# The axion angle of a pumped Dirac insulator

## Problem

Independent electrons on a cubic lattice have the Bloch Hamiltonian

$$H=E_0\,\mathbf v\cdot\boldsymbol\Gamma,\qquad \mathbf v=\Big(\sin k_1,\dots,\sin k_4,\;m-\sum_{\mu=1}^4c_\mu\Big),\qquad c_\mu=\cos k_\mu .$$

Here $\Gamma_{1,2,3}=\tau_x\sigma_{x,y,z}$, $\Gamma_4=\tau_y$ and $\Gamma_5=\tau_z$, with orbital and spin Pauli matrices $\tau$ and $\sigma$. The $\Gamma_a$ anticommute, and $\Gamma_1\Gamma_2\Gamma_3\Gamma_4\Gamma_5=-1$. The wave numbers $k_1,k_2,k_3$ are in units of the inverse lattice constant, and $k_4$ is a pump parameter. The two lower bands are filled. Assume the model values $E_0$ = 0.15 eV and $m$ = 3 or 1.

For each $m$, find:

1. the gap and the second Chern number $C_2$;
2. the axion angle $\theta$ at $k_4=0$ and $\pi$;
3. the magnitude of the mean current through a square of side $L$ = 500 nm, normal to a field $B$ = 2 T, when $k_4$ advances by $2\pi$ every $t_0$ = 10 ns.

Work at zero temperature, in the adiabatic limit and to first order in $B$.

## Conventions

The filled states are chosen smooth and periodic in $k_1,k_2,k_3$, with connection $A_\mu^{pq}=i\langle u_p|\partial_\mu u_q\rangle$. With $\epsilon_{123}=+1$ and repeated indices summed,

$$\theta=-\frac1{4\pi}\int d^3k\;\epsilon_{ijl}\,\mathrm{Tr}\Big[A_i\partial_jA_l-\frac{2i}{3}A_iA_jA_l\Big].$$

Write $A=A_\mu dk_\mu$, with wedge products understood and orientation $dk_1dk_2dk_3dk_4$. Then

$$\theta=-\frac1{4\pi}\int\Omega,\qquad \Omega=\mathrm{Tr}\Big[A\,dA-\frac{2i}{3}A^3\Big],$$

$$F=dA-iA^2,\qquad C_2=\frac1{8\pi^2}\int\mathrm{Tr}\,F^2 .$$

## Step 1: Change the gauge

**Predict:** does $\theta$ survive mixing the filled states by a periodic unitary matrix $U(\mathbf k)$?

The connection becomes $U^\dagger AU+ig$, with $g=U^\dagger dU$. Substituting and using $dg=-g^2$ gives

$$\Omega\to\Omega+i\,d\,\mathrm{Tr}(A\,dU\,U^\dagger)+\tfrac13\mathrm{Tr}\,g^3 .$$

The total derivative integrates to zero over the Brillouin zone, leaving

$$\theta\to\theta-2\pi w,\qquad w=\frac1{24\pi^2}\int\mathrm{Tr}\,g^3 .$$

The winding number $w$ is an integer, so $\theta$ is defined modulo $2\pi$.

## Step 2: Impose a symmetry

**Predict:** which angles does time reversal or inversion allow?

Time reversal sends $A_i(\mathbf k)$ to $A_i^{T}(-\mathbf k)$, and inversion sends it to $-A_i(-\mathbf k)$. Either reverses both terms of $\theta$. In a symmetric insulator the transformed states are another gauge for the same bands, so $-\theta\equiv\theta$ modulo $2\pi$. Hence

$$\theta\equiv\pi\nu_0,\qquad \nu_0=0\text{ or }1 .$$

Our model has both symmetries at $k_4=0$ and $\pi$. Time reversal is $i\sigma_y$ times complex conjugation, and inversion is $\tau_z$.

## Step 3: Close a cycle

**Predict:** must $\theta$, followed continuously, return to its starting value?

Since $\mathrm{Tr}\,A^4=0$, we have $d\Omega=\mathrm{Tr}[dA\,dA-2i\,dA\,A^2]=\mathrm{Tr}\,F^2$. Integrate over the three-dimensional zone. Moving $dk_4$ past the other three differentials cancels the minus sign in $\theta$:

$$\frac{d\theta}{dk_4}=\frac1{4\pi}\int d^3k\,(\mathrm{Tr}\,F^2)_{1234}.$$

A full cycle therefore gives

$$\boxed{\Delta\theta=2\pi C_2}$$

The initial and final Hamiltonians coincide, and their filled states differ by a gauge change with $w=-C_2$.

## Step 4: Find the gap and the Chern number

The energies are $\pm E_0|\mathbf v|$, with

$$|\mathbf v|^2=4+m^2-2m\sum_\mu c_\mu+2\sum_{\mu<\nu}c_\mu c_\nu .$$

This is linear in each $c_\mu$, so its minimum lies where every $k_\mu$ is $0$ or $\pi$. The $\binom4r$ such points with $r$ components equal to $\pi$ have $v_5=m-4+2r$. For both masses the gap is thus $2E_0$ = 0.300 eV.

**Predict:** what does $C_2$ count for the unit vector $\mathbf n=\mathbf v/|\mathbf v|$?

The filled-band projector is $\Pi=(1-\mathbf n\cdot\boldsymbol\Gamma)/2$, and $F^{pq}=i\langle u_p|(d\Pi)^2|u_q\rangle$. The traces of the $\Gamma$ matrices give $\mathrm{Tr}\,F=0$. All first Chern numbers therefore vanish, which permits the smooth periodic gauge.

In $\mathrm{Tr}\,F^2$ the surviving trace is the antisymmetric part of $\mathrm{Tr}\,\Gamma_a\Gamma_b\Gamma_c\Gamma_d\Gamma_e$, namely $-4\epsilon_{abcde}$. Thus

$$\mathrm{Tr}\,F^2=-\mathrm{Tr}[\Pi(d\Pi)^4]=-\frac{4\cdot4!}{2^5}J\,d^4k=-3\cdot J\,d^4k,$$

$$J=\det(\mathbf n,\partial_1\mathbf n,\dots,\partial_4\mathbf n)=\frac{c_1c_2c_3c_4\,\big(m-\sum_\mu1/c_\mu\big)}{|\mathbf v|^5}.$$

The unit four-sphere has area $8\pi^2/3$, so $C_2$ is minus the degree of the map $\mathbf n$. The degree is the sum of the signs of $J$ over the preimages of the south pole. These are the points above with $v_5<0$, where the sign is $-(-1)^r$:

$$C_2=\sum_{r:\;m-4+2r<0}(-1)^r\binom4r .$$

For $m$ = 3 the single term $r=0$ gives **$C_2$ = 1**. For $m$ = 1 the term $r=1$ joins it, giving **$C_2=1-4$ = -3**.

## Step 5: Fix the angles

**Predict:** can the two symmetric slices share one angle when $C_2$ is odd?

They cannot. Because $J$ is even in $k_4$, half a cycle gives $\theta(\pi)-\theta(0)=\pi C_2$.

At $m$ = 3, $k_4=\pi$ we have $v_5\ge1$ throughout the zone. Shrinking the sine terms to zero preserves the gap and the symmetries and ends in constant states, so $\theta\equiv0$. The half-cycle rule then gives $\theta(0)\equiv\pi$.

The slice $m$ = 1, $k_4=\pi$ has the same Hamiltonian as $m$ = 3, $k_4=0$, which fixes the second row:

| $m$ | $\theta(0)$ mod $2\pi$ | $\theta(\pi)$ mod $2\pi$ | $\Delta\theta$ per cycle |
|---|---|---|---|
| 3 | $\pi$ | $0$ | $2\pi$ |
| 1 | $0$ | $\pi$ | $-6\pi$ |

With both symmetries present, the Fu–Kane criterion applies. The filled pair has parity $-\operatorname{sgn}v_5$, so the strong index is the number of invariant momenta with $v_5<0$, modulo 2. The counts are 1 and 0 in the first row and 4 and 1 in the second, matching $\nu_0=\theta/\pi$.

## Step 6: Find the current

**Predict:** does the current depend on $E_0$?

The orbital magnetoelectric law for a gapped crystal gives a polarization $P=\theta e^2B/(2\pi h)$ along the field, plus a linear term that is single-valued in $H$ and cancels over a cycle. Here $e$ is the elementary charge and $h$ is Planck's constant. No charge is pumped at $B=0$, since the first Chern numbers vanish. The charge per cycle and the mean current therefore have magnitudes

$$Q=L^2|\Delta P|=|C_2|\frac{e^2}{h}BL^2,\qquad \bar I=\frac{Q}{t_0},$$

both independent of $E_0$. With $e^2/h$ = 3.87 × 10⁻⁵ A/V and $BL^2$ = 5.00 × 10⁻¹³ V s, the model gives:

- for $m$ = 3, $Q$ = 1.94 × 10⁻¹⁷ C and $\bar I$ = **1.94 nA**;
- for $m$ = 1, $Q$ = 5.81 × 10⁻¹⁷ C and $\bar I$ = **5.81 nA**.

The two currents flow in opposite directions because the Chern numbers have opposite signs.

How far can $m$ change before the pumped current does? The plot shows $C_2$, to which the current is proportional at fixed $B$, $L$ and $t_0$, and the gap in units of $2E_0$ against $m$, with $m$ = 3 and 1 marked. The Chern number stays constant while the gap is open and jumps only where it closes, at $m=0,\pm2,\pm4$, so the two masses lie on neighboring plateaus of opposite sign, and no charge is pumped for $|m|>4$.

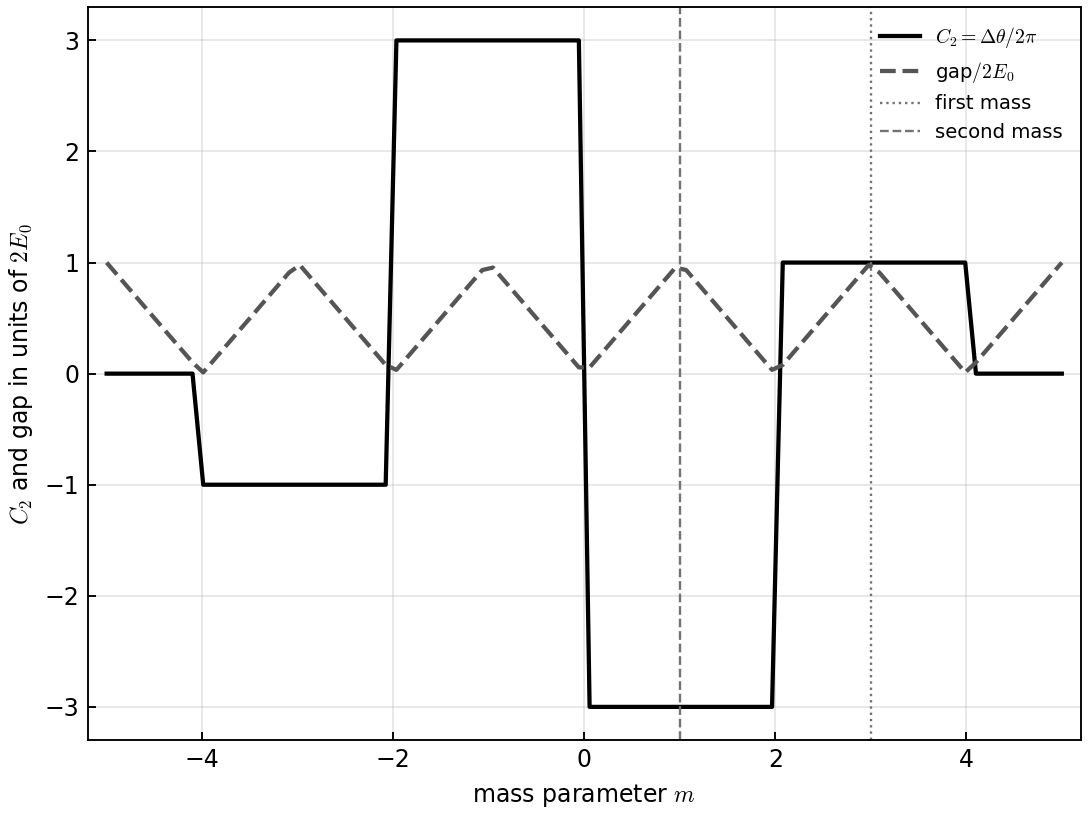

